# Etch rate with competing etchant and inhibitor adsorption

**Student:** Chlorine atoms, oxygen atoms and ions reach a silicon surface together. Can I take the rate for chlorine alone and multiply it by the fraction of sites that oxygen would leave free if it were alone?

**Lecturer:** No. Chlorine and oxygen compete for the same bare sites, so neither coverage can be found without the other. Let us state the premises, solve for both coverages, and then test your product.

1. **Sites.** The surface is flat and has $N$ adsorption sites per unit area. A site is bare, holds one etchant atom (Cl), or holds one inhibitor atom (O). The fractions are $\theta_0$, $\theta_E$ and $\theta_I$, with $\theta_0+\theta_E+\theta_I=1$. A vacated site is bare, and $N$ stays constant as the surface recedes.
2. **Uptake.** Fluxes count particles per unit area and time. Atoms arrive with fluxes $\Gamma_E$ and $\Gamma_I$ and stick to a bare site with probabilities $s_E$ and $s_I$. They do not stick to an occupied site. The uptake fluxes of a fully bare surface are $a_E=s_E\Gamma_E$ and $a_I=s_I\Gamma_I$.
3. **Ions.** Ions arrive with flux $G_i$ at fixed energy and angle. One impact removes on average $Y_E\theta_E$ solid atoms and $Y_I\theta_I$ inhibitor atoms. Each removed solid atom takes $\nu$ etchant atoms with it on average, and a removed inhibitor atom takes no solid atom.
4. **Nothing else.** There is no thermal desorption, no etching without ions, no sputtering of bare solid, no redeposition, and no exchange between an arriving atom and an adsorbed one.

The quantities $a_E$, $G_i$, $Y_E$, $Y_I$ and $\nu$ are positive and independent of coverage, and $a_I\ge 0$.

**Student:** I object to the third premise. Suppose $Y_E=2$ and $\nu=2$. At full chlorine coverage one ion then removes four chlorine atoms, but a site holds one.

**Lecturer:** The yield does not refer to a single site. The premise is that an impact disturbs a patch containing many sites, that the coverages are uniform on the scale of the patch, and that the mean removal is proportional to the coverage there. $Y_E$ is then the number of solid atoms removed per ion at $\theta_E=1$, and $Y_I$ is the number of inhibitor atoms removed per ion at $\theta_I=1$.

## The two balances

**Student:** Then let me count chlorine. Is the gain per unit area and time $a_E$?

**Lecturer:** That is the gain of a fully bare surface. With a bare fraction $\theta_0$, the gain is $a_E\theta_0$. The ions remove $Y_EG_i\theta_E$ solid atoms per unit area and time, and hence $\nu Y_EG_i\theta_E$ chlorine atoms. The surface holds $N\theta_E$ chlorine atoms per unit area, so

$$N\frac{d\theta_E}{dt}=a_E(1-\theta_E-\theta_I)-\nu Y_EG_i\theta_E .$$

The same count for oxygen gives

$$N\frac{d\theta_I}{dt}=a_I(1-\theta_E-\theta_I)-Y_IG_i\theta_I .$$

**Student:** Why is there a $\nu$ in the first equation and none in the second?

**Lecturer:** Because the yields count different things. $Y_E$ counts solid atoms, so $\nu$ converts it to etchant atoms. $Y_I$ already counts inhibitor atoms.

In the steady state both time derivatives vanish:

$$a_E\theta_0=\nu Y_EG_i\theta_E,\qquad a_I\theta_0=Y_IG_i\theta_I .$$

Define two ratios of uptake to clearing,

$$x=\frac{a_E}{\nu Y_EG_i},\qquad y=\frac{a_I}{Y_IG_i}.$$

The balances become $\theta_E=x\theta_0$ and $\theta_I=y\theta_0$. Inserting them in the site sum gives $\theta_0(1+x+y)=1$, and therefore

$$\theta_0=\frac{1}{1+x+y},\qquad \theta_E=\frac{x}{1+x+y},\qquad \theta_I=\frac{y}{1+x+y}.$$

The flux of removed solid atoms is $R=Y_EG_i\theta_E$. By the chlorine balance this equals $(a_E/\nu)\theta_0$, so

$$\boxed{R=\frac{a_E/\nu}{1+\dfrac{a_E}{\nu Y_EG_i}+\dfrac{a_I}{Y_IG_i}}}$$

If the solid contains $n$ atoms per unit volume, a time $dt$ removes $R\,dt$ atoms per unit area, which is a thickness $R\,dt/n$. The etch rate as a speed is $v=R/n$.

## Does the surface get there?

**Student:** You set the derivatives to zero. What tells me that the surface approaches this state instead of oscillating around it?

**Lecturer:** The balances are linear, so we can follow any deviation. Let $\delta$ be the column of deviations of $\theta_E$ and $\theta_I$ from their steady values. Subtracting the steady balances gives

$$N\frac{d\delta}{dt}=-M\delta,\qquad M=\begin{pmatrix}a_E+k_E&a_E\\ a_I&a_I+k_I\end{pmatrix},$$

with $k_E=\nu Y_EG_i$ and $k_I=Y_IG_i$. The eigenvalues of $M$ are

$$\lambda_\pm=\frac{1}{2}\left[a_E+k_E+a_I+k_I\pm\sqrt{(a_E+k_E-a_I-k_I)^2+4a_Ea_I}\right].$$

The expression under the root is not negative, so both eigenvalues are real. Their sum is the trace, which is positive. Their product is

$$\det M=a_Ek_I+a_Ik_E+k_Ek_I,$$

which is also positive. Two real numbers with a positive sum and a positive product are both positive.

For $a_I>0$ the root is positive, so the eigenvalues differ and every deviation is a sum of two decaying exponentials. The slower one has the time constant $\tau=N/\lambda_-$. Since $\det M\neq0$, the steady state is also unique.

## Testing the product

**Student:** Now my product. With oxygen alone, $x=0$ and the coverage is $y/(1+y)$. It leaves a fraction $1/(1+y)$ free. With chlorine alone, the rate is

$$R_0=\frac{a_E/\nu}{1+x}.$$

What is wrong with multiplying the two?

**Lecturer:** Your product has the denominator $(1+x)(1+y)=1+x+y+xy$. The balances give $1+x+y$. For positive $x$ and $y$ your product is therefore too low.

The extra term comes from the oxygen coverage you used. You let oxygen adsorb as though chlorine occupied no sites. With chlorine present, the oxygen coverage is $y/(1+x+y)$, which is smaller than $y/(1+y)$.

**Student:** So a multiplying factor is the wrong idea altogether?

**Lecturer:** It works with the coverage that the two species establish together. From the formula for $\theta_I$,

$$1-\theta_I=\frac{1+x}{1+x+y},$$

and hence

$$R=R_0(1-\theta_I).$$

The fractional loss of rate caused by the inhibitor equals the inhibitor coverage in the mixture.

This also tells us how much oxygen halves the rate. We need $1+x+y=2(1+x)$, or $y=1+x$. The corresponding uptake flux is

$$a_{I,1/2}=Y_IG_i(1+x)=Y_IG_i+\frac{Y_I}{\nu Y_E}a_E .$$

It grows with the chlorine uptake, because chlorine takes sites that oxygen would otherwise occupy.

## Supply and ions

**Student:** If I raise the ion flux, I clear oxygen faster. But I also clear chlorine faster. Could the rate go down?

**Lecturer:** Collect the ion flux in the result. Multiplying numerator and denominator by $G_i$ gives

$$R=\frac{a_E}{\nu}\,\frac{G_i}{G_i+G_*},\qquad G_*=\frac{a_E}{\nu Y_E}+\frac{a_I}{Y_I}.$$

At fixed uptake fluxes and yields, the derivative of $G_i/(G_i+G_*)$ with respect to $G_i$ is $G_*/(G_i+G_*)^2$, which is positive. The rate rises with ion flux and tends to $a_E/\nu$. In that limit both coverages tend to zero, the chlorine uptake tends to its bare-surface value $a_E$, and $\nu$ chlorine atoms leave with each solid atom. At $G_i=G_*$ the rate is half this limit. Oxygen raises $G_*$ and leaves the limit unchanged.

**Student:** And if I supply more chlorine instead?

**Lecturer:** Take the reciprocal of the result:

$$\frac1R=\frac{\nu}{a_E}+\frac{1}{Y_EG_i}+\frac{\nu a_I}{a_EY_IG_i}.$$

At fixed $a_I$ and $G_i$, the first and third terms vanish as $a_E\to\infty$. The rate then tends to $Y_EG_i$, the rate of a surface fully covered by chlorine.

For small changes, write $D=1+x+y$ and $\ln R=\ln a_E-\ln\nu-\ln D$. Since $x$ is proportional to $a_E$, $y$ is proportional to $a_I$, and both are inversely proportional to $G_i$, differentiation gives

$$\frac{\partial\ln R}{\partial\ln a_E}=1-\frac{x}{D}=1-\theta_E,$$

$$\frac{\partial\ln R}{\partial\ln a_I}=-\frac{y}{D}=-\theta_I,$$

$$\frac{\partial\ln R}{\partial\ln G_i}=\frac{x+y}{D}=1-\theta_0 .$$

**Student:** Those three add up to $2-\theta_E-\theta_I-\theta_0$, which is 1. Is that an accident?

**Lecturer:** No. If all three fluxes are multiplied by the same factor, $x$ and $y$ do not change, and $R$ acquires that factor. A sum of 1 expresses this scaling.

## What if oxygen takes silicon along?

**Student:** I still distrust one premise. Why should an ejected oxygen atom leave all the silicon behind?

**Lecturer:** Let us relax it. Suppose each removed inhibitor atom takes $\beta$ solid atoms with it on average, where $\beta\ge0$. The two adsorbate balances do not change, so neither do the coverages. The solid flux gains a term:

$$R_\beta=Y_EG_i\theta_E+\beta Y_IG_i\theta_I=\frac{a_E/\nu+\beta a_I}{1+x+y}.$$

**Student:** Then could oxygen increase the rate?

**Lecturer:** The derivative with respect to $a_I$ decides. Since $\partial y/\partial a_I=1/(Y_IG_i)$, the quotient rule gives

$$\frac{\partial R_\beta}{\partial a_I}=\frac{1}{D^2}\left[\beta(1+x+y)-\frac{a_E/\nu+\beta a_I}{Y_IG_i}\right].$$

Use $a_E/(\nu G_i)=Y_Ex$ and $a_I/(Y_IG_i)=y$. The terms $\beta y$ cancel, which leaves

$$\frac{\partial R_\beta}{\partial a_I}=\frac{1+x}{Y_ID^2}\left(\beta Y_I-Y_E\frac{x}{1+x}\right).$$

The last term in the bracket is the number of solid atoms removed per ion without inhibitor. Oxygen lowers the rate if $\beta Y_I$, the number of solid atoms removed per ion from a fully oxygen-covered surface, is smaller than that. If $\beta Y_I$ is larger, oxygen raises the rate. With $\beta=0$ the derivative is negative for every positive $x$, and we return to the boxed result.

## Numerical illustration: Cl and O on model silicon

**Student:** Put numbers in. How much does oxygen cost me?

**Lecturer:** Take a model silicon surface under these given fluxes and assumed parameters.

| Quantity | Value | Status |
|---|---|---|
| Cl atom flux $\Gamma_E$ | 2 × 10¹⁷ cm$^{-2}$ s$^{-1}$ | given |
| O atom flux $\Gamma_I$ | 10¹⁶ cm$^{-2}$ s$^{-1}$ | given |
| ion flux $G_i$ | 10¹⁶ cm$^{-2}$ s$^{-1}$ | given |
| sticking probability $s_E$ | 0.4 | assumed |
| sticking probability $s_I$ | 0.6 | assumed |
| Cl atoms per removed Si atom $\nu$ | 2 | assumed |
| yield $Y_E$ (Si atoms per ion) | 2 | assumed |
| yield $Y_I$ (O atoms per ion) | 0.5 | assumed |
| Si atom density $n$ | 5 × 10²² cm$^{-3}$ | assumed |
| site density $N$ | 10¹⁵ cm$^{-2}$ | assumed |

The uptake fluxes are $a_E=$ 8.00 × 10¹⁶ cm$^{-2}$ s$^{-1}$ and $a_I=$ 6.00 × 10¹⁵ cm$^{-2}$ s$^{-1}$. They give $x=$ 2 and $y=$ 1.20.

**Student:** Then the coverages are $\theta_E=$ 0.476, $\theta_I=$ 0.286 and $\theta_0=$ 0.238. The removed flux is $R=$ 9.52 × 10¹⁵ cm$^{-2}$ s$^{-1}$, so the etch rate is $v=$ 1.90 nm/s.

**Lecturer:** Without oxygen, the same model gives 2.67 nm/s. The fractional loss is 0.286, equal to $\theta_I$. Your original product would have given 1.21 nm/s, which is too low.

**Student:** How much oxygen would halve the chlorine-only rate, and how long does the surface take to settle?

**Lecturer:** Halving needs an O atom flux $a_{I,1/2}/s_I=$ 2.50 × 10¹⁶ cm$^{-2}$ s$^{-1}$. The slower deviation decays with $\tau=$ 0.148 s.

How far does your product miss the etch rate as the oxygen flux grows? The plot shows $v$ against $\Gamma_I$ from the balances and from your product, with the Cl atom flux held at 2 × 10¹⁷ cm$^{-2}$ s$^{-1}$, the ion flux at 10¹⁶ cm$^{-2}$ s$^{-1}$ and the other parameters as in the table. The two agree only without oxygen, and your product already falls to half the chlorine-only rate at an O atom flux of 8.33 × 10¹⁵ cm$^{-2}$ s$^{-1}$, where the balances still give a higher rate.

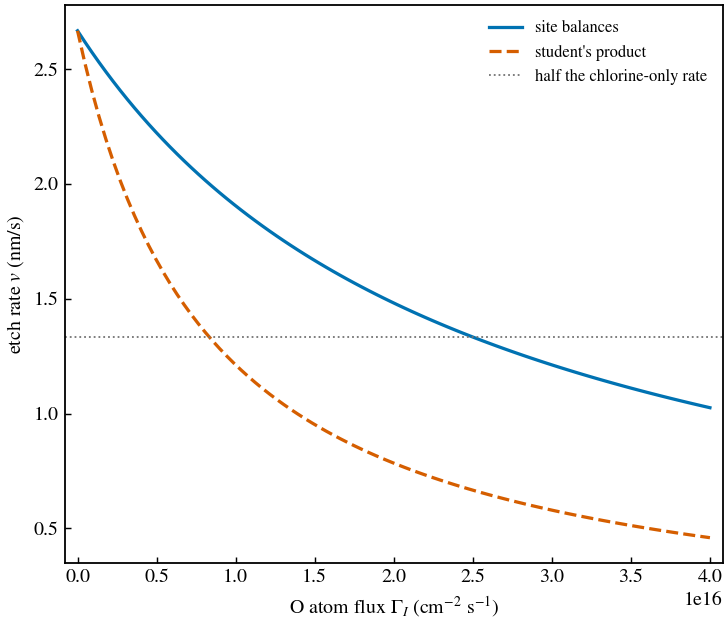

**Student:** And if each ejected oxygen atom took one silicon atom with it?

**Lecturer:** Then $\beta Y_I=$ 0.5 Si atoms per ion, compared with 1.33 without oxygen. The first number is smaller, so oxygen would still lower the rate in this model.